## Appendix: Temperature-independent burst power in the sprint-and-rest limit

### Model and conventions

A chip and its cooler are represented by one node with thermal resistance $R$ to a fixed ambient, time constant $\tau$ and heat capacity $C=\tau/R$. The rise $\theta$ is the node temperature minus the ambient temperature. In every period $t_2$ the node is heated for a time $t_1<t_2$ and then rests at zero power, leakage included. The rise must not exceed a limit $\theta_m$, and the period is held fixed while $t_1$ is chosen.

The scaled quantities are

$$u=\frac{t_1}{\tau},\qquad v=\frac{t_2}{\tau},\qquad r=\frac{\theta_m}{PR},$$

where $P$ is the burst power at zero rise.

The assumption examined here is that the burst power keeps the value $P$ while the chip warms. Leakage that grows with temperature removes it. The single time constant, the constant $R$ and the zero-power rest are kept throughout.

### Where the assumption enters

Let $p(t)$ be the power during the burst, with $t=0$ at its start. The heat balance is

$$C\frac{d\theta}{dt}=p-\frac{\theta}{R}.$$

Integrating it over the burst, from the valley $\theta_v$ to the peak $\theta_p$, gives

$$\theta_p=\theta_v e^{-u}+\frac{R}{\tau}\int_0^{t_1}p(t)\,e^{-(t_1-t)/\tau}\,dt .$$

The rest lasts $t_2-t_1$, so in the periodic state $\theta_v=\theta_p e^{-(v-u)}$. Eliminating the valley yields

$$\theta_p=\frac{R}{\tau\,(1-e^{-v})}\int_0^{t_1}p(t)\,e^{-(t_1-t)/\tau}\,dt. \tag{1}$$

Equation (1) does not yet require constant power. The assumption enters at the next step, where $p(t)=P$ is taken out of the integral:

$$\theta_p^{(0)}=PR\,\frac{1-e^{-u}}{1-e^{-v}}. \tag{2}$$

This peak increases with $u$ and reaches $PR$ at $u=v$. For $r<1$ the limit therefore fixes one burst length shorter than the period,

$$t_1^{(0)}=\tau u_0,\qquad u_0=-\ln\!\left[1-r\,(1-e^{-v})\right]. \tag{3}$$

For $r\ge 1$ the constant-power model permits uninterrupted heating.

### Dropping the assumption

Let the burst power rise linearly with the node temperature,

$$p=P+g\,\theta,\qquad \gamma=gR,\qquad 0<\gamma<1 .$$

The slope $g$ is a power per kelvin, and $\gamma$ is the dimensionless feedback strength. The power in equation (1) now depends on the temperature history that the equation is meant to determine.

To first order in $\gamma$, the added power $g\theta$ can be evaluated on the constant-power history. With $x=t/\tau$, that history during the burst is

$$\theta^{(0)}=PR\left[1-(1-w)e^{-x}\right],\qquad w=\frac{\theta_v^{(0)}}{PR}=\frac{e^{u}-1}{e^{v}-1}.$$

The expression for $w$ follows from equation (2) multiplied by $e^{-(v-u)}$. Inserting $g\theta^{(0)}$ into equation (1) gives the added peak rise

$$\delta\theta_p=\frac{\gamma PR}{1-e^{-v}}\int_0^u\left[1-(1-w)e^{-x}\right]e^{-(u-x)}\,dx .$$

The first term integrates to $1-e^{-u}$. In the second, the two exponentials combine to the constant $e^{-u}$, so it integrates to $(1-w)\,u\,e^{-u}$. Hence

$$\delta\theta_p=\frac{\gamma PR}{1-e^{-v}}\left[1-e^{-u}-(1-w)\,u\,e^{-u}\right].$$

Division by equation (2) gives

$$\frac{\delta\theta_p}{\theta_p^{(0)}}=\gamma A,\qquad
A=1-\frac{u}{e^u-1}+\frac{u}{e^v-1}. \tag{4}$$

For $0<u<v$ the inequality $e^u-1>u$ makes $A$ positive, and $e^v>e^u$ makes it smaller than one. The relative increase of the peak, to this order, is thus positive and smaller than $\gamma$.

### Correction to the burst length

The peak must remain at $\theta_m$, so the burst has to shorten by an amount that cancels the increase in equation (4). Differentiating equation (2) gives

$$\frac{d\ln\theta_p^{(0)}}{du}=\frac{1}{e^u-1}.$$

The condition $\delta u/(e^{u_0}-1)+\gamma A(u_0)=0$ then leads to

$$\boxed{\;\delta t_1=-\gamma\tau\left[e^{u_0}-1-u_0+u_0\,\frac{e^{u_0}-1}{e^v-1}\right]\;} \tag{5}$$

Both parts of the bracket are positive. The part $e^{u_0}-1-u_0$ is what a burst starting at ambient would give. The last part equals $u_0w$ and comes from the warm start: the heat left by earlier bursts raises the leakage from the first moment of the next one.

### Full solution for linear feedback

The linear model can also be solved without expanding in $\gamma$. During a burst starting at $\theta_v$,

$$\theta(t)=\frac{PR}{1-\gamma}\left[1-e^{-(1-\gamma)t/\tau}\right]+\theta_v e^{-(1-\gamma)t/\tau}.$$

Setting $t=t_1$ and closing the cycle with $\theta_v=\theta_p e^{-(v-u)}$ gives

$$\theta_p=\frac{PR}{1-\gamma}\,
\frac{1-e^{-(1-\gamma)u}}{1-e^{-v+\gamma u}}. \tag{6}$$

From one cycle to the next, a deviation from the periodic peak is multiplied by $e^{-v+\gamma u}$. This factor is below one because $\gamma u<u<v$, so the cycle settles.

In equation (6) the numerator grows with $u$ and the denominator shrinks. The peak therefore increases with burst length, up to $PR/(1-\gamma)$ at $u=v$. A limit in the range $PR\le\theta_m<PR/(1-\gamma)$ consequently requires rests, although equation (2) would permit uninterrupted heating.

### Two limits of the period

For periods much shorter than $\tau$, let $u=dv$ with duty fraction $d$ fixed and let $v\to0$. Equation (6) becomes

$$\frac{\theta_p}{PR}=\frac{d}{1-\gamma d},
\qquad\text{so that}\qquad
d=\frac{r}{1+\gamma r}.$$

To first order the duty fraction changes by $-\gamma r^2$. The temperature is then uniform over the cycle, and feedback acts during the fraction $d$ of the time.

For $v\to\infty$ with $r<1$, every burst starts at ambient. Equation (3) gives $e^{u_0}=1/(1-r)$, and equation (5) reduces to

$$\delta t_1=-\gamma\tau\left[\frac{r}{1-r}+\ln(1-r)\right].$$

The bracket diverges as $r\to1$. In that limit the constant-power temperature approaches $\theta_m$ with vanishing slope, so a small added rise requires a large change in time.

### Size for a laptop chip in turbo intervals

Consider a model laptop chip with a burst power at ambient of 60 W, a permitted rise of 45 K and a turbo period of 30 s. The assumed node parameters are $R=$ 1.2 K/W and $\tau=$ 20 s, and the assumed leakage slope is $g=$ 0.1 W/K. All results below belong to this model. The feedback strength is $\gamma=$ 0.120, and the limit ratio is $r=$ 0.625.

Equation (3) permits a burst of 13.29 s. Equation (5) shortens it by 1.10 s, or 8.29 % of the constant-power value. Solving equation (6) for a peak at the limit gives 12.30 s, a reduction of 1.00 s. First-order theory overestimates the reduction here.

If the burst length from equation (3) were used despite the feedback, equation (6) would put the peak 2.78 K above the permitted rise. The first-order estimate of this excess, from equation (4), is 2.63 K.

The same model at a shorter and a longer period gives the following burst lengths.

| Period (s) | Constant power (s) | First-order reduction (s) | Full linear feedback (s) |
|---:|---:|---:|---:|
| 10 | 5.65 | 0.45 | 5.24 |
| 30 | 13.29 | 1.10 | 12.30 |
| 90 | 19.25 | 1.62 | 17.81 |

The reduction in seconds grows down the table, while its origin changes. At the shortest period the warm-start part of equation (5) is the larger one. At the longest period the part belonging to a burst from ambient is larger.

### Bounds from the constant-power formula

The constant-power formula can still bracket the permitted burst when $r<1$. In the periodic state with feedback the temperature rises throughout the burst and ends at $\theta_m$. The power therefore lies between $P$ and

$$P_m=P+g\theta_m .$$

The weight in equation (1) is positive. At the burst length permitted by equation (6), constant power $P$ would thus give a peak below $\theta_m$, and constant power $P_m$ would give one above it. Since the peak in equation (2) increases with burst length, the formula evaluated with $P$ gives an upper bound and the formula evaluated with $P_m$ gives a lower bound.

For the laptop model at the 30 s period, $P_m=$ 64.5 W. The lower bound is 12.02 s and the upper bound is 13.29 s, with the full value of 12.30 s between them. Using the power at the temperature limit in equation (3) therefore keeps the peak below $\theta_m$ under the stated linear feedback, without solving equation (6).

How closely do the two bounds and the first-order result follow the permitted burst length as the leakage slope grows? The plot shows all of them against $g$ for the laptop model, with $P=$ 60 W, $\theta_m=$ 45 K, $t_2=$ 30 s, $R=$ 1.2 K/W and $\tau=$ 20 s held fixed. The full solution stays between the bounds, which move apart as $g$ increases, while the first-order result shortens the burst too much and at the larger slopes falls even below the lower bound.

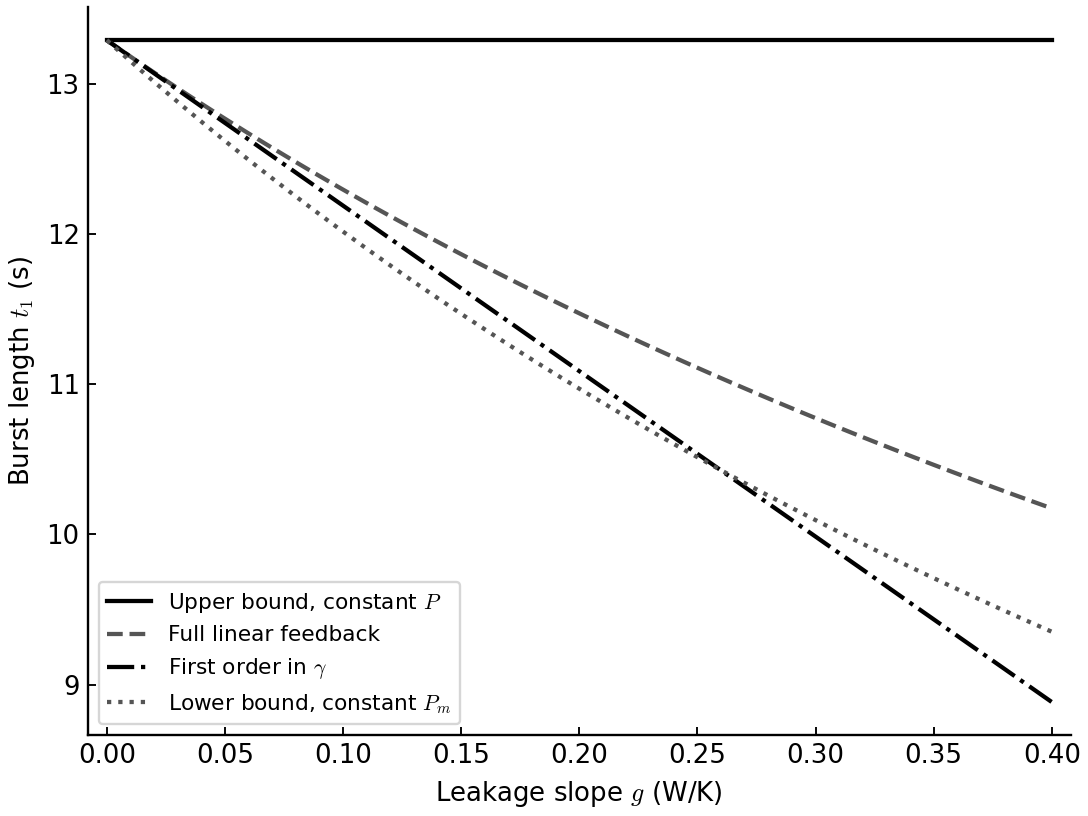

